## Problem

A closed batch furnace holds patterned wafers with identical cylindrical pores. At $t=0$ a hafnium amide vapour fills the chamber uniformly, and no more is admitted. The same charge is then used on fresh, identical loads for other exposure times. Sectioning gives the coated depth $x$. All values below are made for this exercise, and the depths are rounded as data are.

| Exposure (s) | Coated depth (nm) |
|---|---|
| 1 | 3600 |
| 3 | 5200 |
| 8 | 6400 |

Each depth has an independent standard uncertainty of 50 nm. The initial precursor pressure is $p_0=$ 5 ± 0.1 Pa at 523 K. The gas volume is $V=$ 0.1 m³, the total open pore area $A=$ 500 cm² and the pore diameter $d=$ 50 nm. Times, temperature and geometry are taken as free of error.

From the first and last rows, infer the precursor diffusivity $D$ in the pores and the saturation density $s$ (precursor molecules bound per unit wall area), with their uncertainties. Use the middle row as a check.

**Premises.** The chamber gas is ideal, isothermal and well mixed. Binding is irreversible and fast enough to give a sharp front. $D$ and $d$ are constant, the profile behind the front is quasi-steady, and the pores are deeper than the front ever reaches. Surfaces outside the pores take up nothing, and gas stored in the pores is neglected.

## Solution

**1. Front law.** Let $n$ be the precursor number density in the chamber and $n_0=p_0/(k_BT)$ its initial value. In each pore the density falls linearly from $n$ at the mouth to zero at the front, so the flux is $Dn/x$. The pores have a total wall area $\frac{4}{d}A$ per unit depth. The balances at the front and in the chamber are

$$A\frac{Dn}{x}=\frac{4}{d}As\frac{dx}{dt},\qquad V(n_0-n)=\frac{4}{d}Asx .$$

The second gives $n=n_0(1-x/X)$, and the first becomes

$$x\frac{dx}{dt}=B\left(1-\frac{x}{X}\right),\qquad X=\frac{d}{4}\frac{n_0V}{As},\qquad B=\frac{d}{4}\frac{Dn_0}{s}=\frac{DAX}{V}.$$

Integration from $x=0$ at $t=0$ yields

$$Bt=-X^2\ln\left(1-\frac{x}{X}\right)-Xx=X^2f\left(\frac{x}{X}\right),\qquad f(u)=-\ln(1-u)-u .$$

For $x\ll X$, $f(u)\to u^2/2$ restores the undepleted law $x^2=2Bt$. For $x\to X$, $1-x/X\to e^{-1}e^{-Bt/X^2}$, an exponential approach.

**2. Finding $X$ and $B$.** Let subscripts 1 and 2 denote the first and last rows. Dividing their two equations eliminates $B$:

$$\frac{f(x_1/X)}{f(x_2/X)}=\frac{t_1}{t_2}.$$

To show that the root is unique, define the logarithmic slope

$$g(u)=\frac{u f'(u)}{f(u)}=\frac{u^2}{(1-u)f(u)}=\frac{\sum_{k\ge2}u^k}{\sum_{k\ge2}u^k/k}.$$

This is the mean of $k$ with weights $u^k/k$. Hence $g>2$ for $0<u<1$, and $ug'$ is the variance of $k$, so $g$ increases. The left side of the ratio equation therefore rises steadily with $X$, from 0 at $X\to x_2$ to $(x_1/x_2)^2$ at $X\to\infty$. Here $t_1/t_2=$ 0.125 lies below $(x_1/x_2)^2=$ 0.316, so there is one root:

- $X=$ 6873 nm
- $B=X^2f(x_1/X)/t_1=$ 1.03 × 10⁷ nm²/s

**3. Physical parameters.** Inverting the definitions gives

$$s=\frac{p_0Vd}{4k_BTAX},\qquad D=\frac{BV}{AX}.$$

Thus $s=$ 2.52 nm⁻² and $D=$ 0.0300 cm²/s. The pressure does not enter $D$.

**4. Errors.** Write $\epsilon_i=\delta x_i/x_i$ and $g_i=g(x_i/X)$. Differentiating the logarithm of the front law at fixed $t_i$ gives

$$\frac{\delta B}{B}=(2-g_i)\frac{\delta X}{X}+g_i\epsilon_i,\qquad i=1,2 .$$

Equating the two expressions, and then using $D\propto B/X$, gives to first order

$$\frac{\delta X}{X}=\frac{g_2\epsilon_2-g_1\epsilon_1}{g_2-g_1},\qquad
\frac{\delta D}{D}=\frac{g_1(g_2-1)\epsilon_1-g_2(g_1-1)\epsilon_2}{g_2-g_1},$$

$$\frac{\delta s}{s}=\frac{\delta p_0}{p_0}-\frac{\delta X}{X}.$$

With $g_1=$ 2.64 and $g_2=$ 7.22, adding the independent contributions in quadrature gives relative standard uncertainties of 1.5% in $X$, 2.5% in $s$ and 5.4% in $D$. The small denominator $g_2-g_1$ that arises when the two depths are close amplifies the errors.

**5. Checks.** Solving the front law for depth, with $W_0$ the principal Lambert function, gives

$$x(t)=X\left[1+W_0\left(-e^{-1-Bt/X^2}\right)\right].$$

At 3 s this predicts 5195 nm. The difference from the unused reading is smaller than the depth uncertainty.

The plot below shows $x(t)$ on logarithmic axes together with the three readings and the undepleted law, with $X=$ 6873 nm and $B=$ 1.03 × 10⁷ nm²/s held fixed. At short exposures the two curves nearly coincide; later the front law bends away and levels off at $X$ as the chamber runs out of precursor.

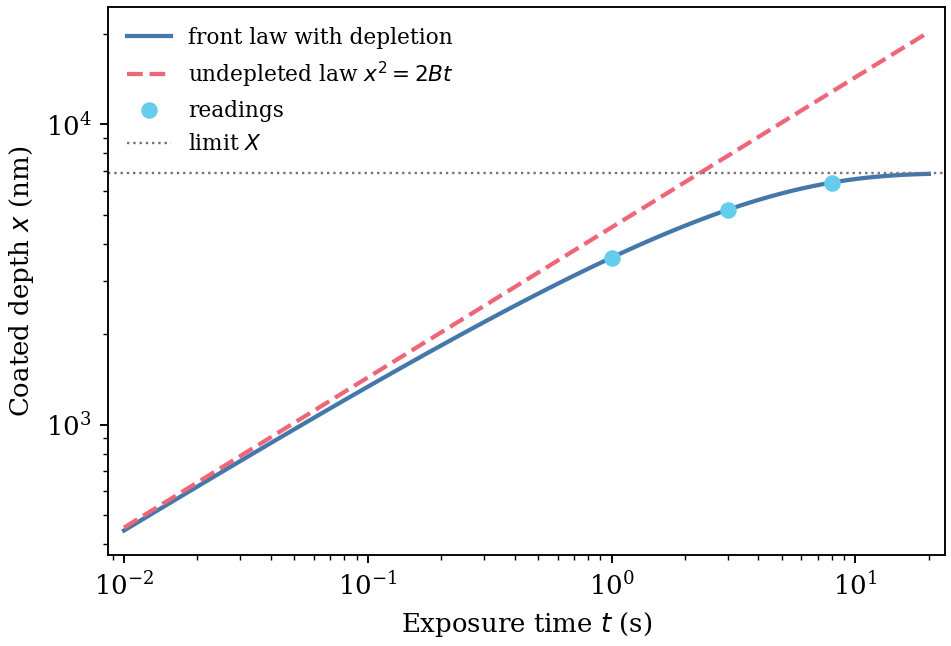

The linear profile stores $Axn/2$ molecules in the pores, while $\frac{4}{d}Asx$ are bound. Their ratio is at most $\frac{1}{8}\frac{n_0d}{s}=\frac{1}{2}\frac{AX}{V}=$ 1.7 × 10⁻⁶, which supports neglecting the stored gas.

**Answer:** $s=$ 2.52 ± 0.06 nm⁻² and $D=$ 0.0300 ± 0.0016 cm²/s.